# Tip convolution as morphological dilation

## 1. Premises and conventions

- Lateral position $x\in\mathbb R^2$, height $z$ counted upward. Tip and sample are rigid.
- The sample is described by its topmost height $s(x)$, a bounded function.
- The tip's lower face has height $t(u)$ above the apex at lateral offset $u\in U$. The set $U$ contains $0$, with $t(0)=0$ and $t(u)\ge 0$. The tip fills all points above this face.
- The tip keeps its orientation. The image $i(x)$ is the lowest apex height at which the tip, with its apex above $x$, does not penetrate the sample.

Since the tip fills everything above its face, it clears the sample exactly when it clears the topmost sample point on each vertical line. Overhangs below $s$ therefore do not enter.

## 2. The image is a dilation

With the apex at $(x,z)$, the tip face above the point $x+u$ has height $z+t(u)$. Non-penetration demands

$$z+t(u)\ge s(x+u)\quad\text{for all }u\in U .$$

Equivalently, $z$ is an upper bound of the numbers $s(x+u)-t(u)$. The lowest such $z$ is their supremum:

$$\boxed{\,i(x)=\sup_{u\in U}\,[\,s(x+u)-t(u)\,]\,}$$

The supremum is a maximum wherever it is attained; the tip then touches the sample at $x+u$.

The dilation of $s$ by a function $g$ is $\sup_y[s(y)+g(x-y)]$. Setting $y=x+u$ and $g(v)=-t(-v)$ gives the boxed formula. The image is thus the dilation of the surface by the inverted and reflected tip.

Write $i=Ds$. Two properties follow directly:

1. **Order.** If $s_1\le s_2$ everywhere, then $Ds_1\le Ds_2$.
2. **Union.** $D\max(s_1,s_2)=\max(Ds_1,Ds_2)$, because suprema may be taken in either order.

## 3. Heights of isolated features

The choice $u=0$ gives $i(x)\ge s(x)$. From $t\ge0$ follows $i(x)\le\sup s$. Hence

$$\sup i=\sup s .$$

Let the feature stand on a flat floor $s=0$, with $s\ge0$ everywhere. Then $i\ge0$, and $i(x_0)=0$ holds exactly when $s(x_0+u)\le t(u)$ for all $u\in U$, that is, when the tip fits down to the floor at $x_0$. Call a feature isolated if such an $x_0$ exists. Its height, measured from the floor to the top, is then the same in the image as on the surface.

## 4. Erosion bounds the surface

Define the erosion of a function $j$ by the tip:

$$(Ej)(y)=\inf_{u\in U}\,[\,j(y-u)+t(u)\,].$$

For any surface $s'$, the following statements are equivalent, with $y=x+u$:

- $Ds'\le j$;
- $s'(x+u)-t(u)\le j(x)$ for all $x$ and all $u\in U$;
- $s'(y)\le j(y-u)+t(u)$ for all $y$ and all $u\in U$;
- $s'\le Ej$.

Let $i=Ds$ and $r_E=Ei$.

- Every surface $s'$ with $Ds'=i$ satisfies $s'\le r_E$, by the equivalence with $j=i$. In particular $s\le r_E$.
- The equivalence with $s'=r_E$ gives $Dr_E\le i$.
- From $s\le r_E$ and the order property, $Dr_E\ge Ds=i$.

Therefore $Dr_E=i$. The eroded image is itself a surface compatible with the image, and it is the highest one. It is the least upper bound of all surfaces that this tip would image as $i$.

**Contact points are recovered.** If the tip above $x$ touches at $y=x+u$, then $i(x)=s(y)-t(u)$, so

$$r_E(y)\le i(y-u)+t(u)=s(y).$$

Together with $s\le r_E$ this gives $r_E(y)=s(y)$.

## 5. Spherical tip on a spherical top

Take a hemispherical tip of radius $R$ continued upward by a vertical cylinder:

$$t(u)=R-\sqrt{R^2-|u|^2},\qquad |u|\le R .$$

The object has a top of height $h$ and radius of curvature $\rho$, centred at $x=0$, on the floor $s=0$:

$$s=\max(0,s_c),\qquad s_c(y)=h-\rho+\sqrt{\rho^2-|y|^2},\quad |y|\le\rho ,$$

with $s=0$ for $|y|>\rho$. By the union property, $i=\max(0,i_c)$, since the flat floor images as $0$. Here

$$i_c(x)=h-\rho-R+\sup_y\left[\sqrt{\rho^2-|y|^2}+\sqrt{R^2-|x-y|^2}\right].$$

To find the supremum, consider the vectors

$$\mathbf p=\left(y,\sqrt{\rho^2-|y|^2}\right),\qquad \mathbf q=\left(x-y,\sqrt{R^2-|x-y|^2}\right).$$

Their lengths are $\rho$ and $R$. Their sum is $(x,S)$, where $S$ is the bracket. The triangle inequality gives $|x|^2+S^2\le(R+\rho)^2$. Equality requires $\mathbf p$ and $\mathbf q$ to be parallel, which fixes

$$y=\frac{\rho\,x}{R+\rho}.$$

This point is allowed for $|x|\le R+\rho$. Hence

$$\boxed{\,i_c(x)=h-(R+\rho)+\sqrt{(R+\rho)^2-|x|^2}\,}$$

The image of the top is again spherical, with the same height and with radius $R+\rho$. For $|x|>R+\rho$ the tip misses the object.

**Base radius.** Let $h\le R+\rho$. Setting $i_c(b)=0$ gives $(R+\rho)^2-b^2=(R+\rho-h)^2$, so

$$b^2=h\,[\,2(R+\rho)-h\,].$$

## 6. Three cases

**Sphere or cylinder of radius $r$ lying on the floor.** For the sphere, $\rho=r$ and $h=2r$. The condition $h\le R+\rho$ becomes $r\le R$. Then $b^2=4Rr$, and the full base width is

$$\boxed{\,2b=4\sqrt{Rr}\qquad(r\le R)\,}$$

For a cylinder scanned across its axis, $s$ does not depend on the coordinate along the axis. At fixed offset across the axis, $t$ is smallest for zero offset along it. The supremum reduces to the cross-section, and the same width results.

Since $R\ge r$, the width is at least $4r$, twice the object's diameter. For $r>R$, $i_c$ still equals $r-R>0$ at $|x|=R+r$, where the tip's side wall meets the object. The base width is then $2(R+r)$.

**Step of height $h\le R$.** Let $s=h$ for $x_1\le0$ and $s=0$ for $x_1>0$. Offsets along the edge drop out as for the cylinder. For $0<x_1\le R$, $t$ grows with $|u|$, so the best point on the upper terrace is its edge:

$$i=\max\left(0,\;h-R+\sqrt{R^2-x_1^2}\right).$$

The image reaches the lower terrace at $x_1=w$, where $t(w)=h$:

$$\boxed{\,w=\sqrt{R^2-(R-h)^2}=\sqrt{h(2R-h)}\,}$$

The step is broadened by $w$ on its lower side, and its height $h$ is preserved.

**Lens-shaped dot.** Let a spherical cap have base radius $a$ and height $h\le a$. From $s_c(a)=0$ follows $a^2=h(2\rho-h)$, or

$$\rho=\frac{a^2+h^2}{2h}\ge h .$$

The condition $h\le R+\rho$ is thus met for every $R$. The base radius in the image satisfies $b^2=h(2\rho-h)+2Rh$, so

$$\boxed{\,b^2=a^2+2Rh,\qquad a=\sqrt{b^2-2Rh}\,}$$

## 7. What the image of a lens contains

**Contact zone.** For $|x|<b$ the tip touches the cap at $y=\rho x/(R+\rho)$. For $|x|>b$ it touches the floor at $y=x$. At $|x|=b$ it touches both, the cap at radius and height

$$y_c=\frac{\rho\,b}{R+\rho},\qquad s_c(y_c)=h-\rho+\frac{\rho\,(R+\rho-h)}{R+\rho}=\frac{hR}{R+\rho}.$$

The ring $y_c<|y|<b$ is never touched. Erosion recovers the surface inside and outside this ring; within it, erosion supplies an upper bound.

**Volume.** At depth $\zeta$ below its top, a cap of radius of curvature $\rho$ has a cross-section of area $\pi(2\rho\zeta-\zeta^2)$. Integration from $0$ to $h$ gives

$$V=\pi h^2\left(\rho-\frac h3\right).$$

The image replaces $\rho$ by $R+\rho$ at the same $h$, so

$$V_{\rm im}-V=\pi R h^2 .$$

**Neighbours.** By the union property, two equal lenses image as the maximum of their separate images. Let their centres be a distance $L$ apart. If $L<2b$, every point on the joining line lies closer than $b$ to a centre, and the tip does not reach the floor there. If $L\ge2b$, it reaches the floor at the midpoint.

## 8. Illustration: an InAs dot on GaAs

Model system: an InAs dot, assumed to be a spherical cap, on a flat GaAs surface. The tip is the hemisphere of Section 5 with an assumed radius $R=$ 15 nm. The given image reading is a base diameter $2b=$ 44 nm and a height $h=$ 6 nm.

1. The dot is isolated, so its height is $h=$ 6 nm.
2. Its base radius is $a=\sqrt{b^2-2Rh}=$ 17.4 nm, which exceeds $h$ as the lens formula requires. The base diameter is $2a=$ 34.9 nm; the image adds 9.13 nm.
3. The radius of curvature is $\rho=(a^2+h^2)/(2h)=$ 28.3 nm. The image has radius of curvature $R+\rho=$ 43.3 nm.
4. The untouched ring runs from $y_c=$ 14.4 nm to $b=$ 22.0 nm. On the cap it begins at a height of 2.08 nm.
5. The dot volume is $V=$ 2980 nm³ and the image volume is $V_{\rm im}=$ 4670 nm³. Taking the image for the surface overstates the volume by a factor 1.57.

For this model dot and tip, the height can be read directly from the image, while the base diameter and the volume require the tip radius.

The plot below shows the radial profiles of the model dot, its image and the eroded image, for $R=$ 15 nm, $h=$ 6 nm and $2b=$ 44 nm. Image and surface share the same top height, but the image reaches the floor farther out. The eroded image coincides with the surface except in the untouched ring between $y_c$ and $b$, where it lies above it.

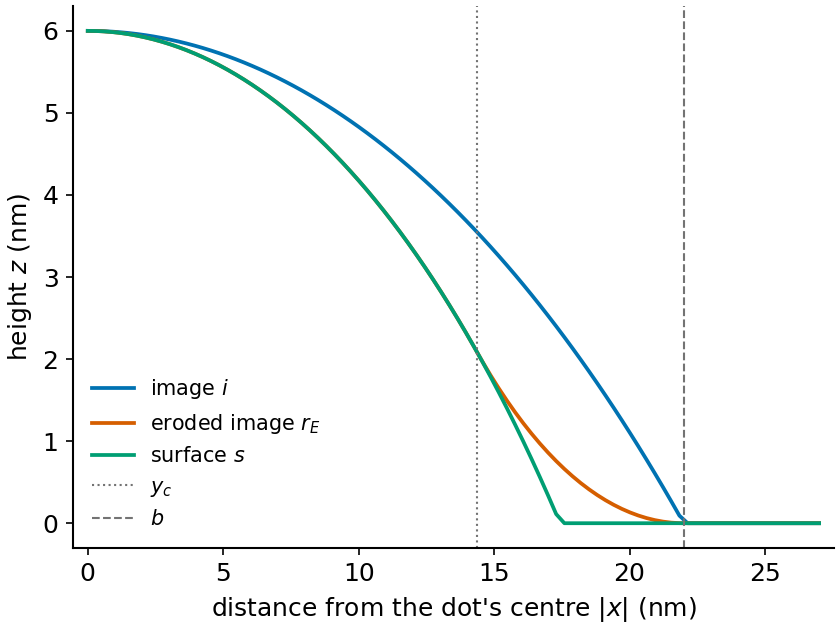

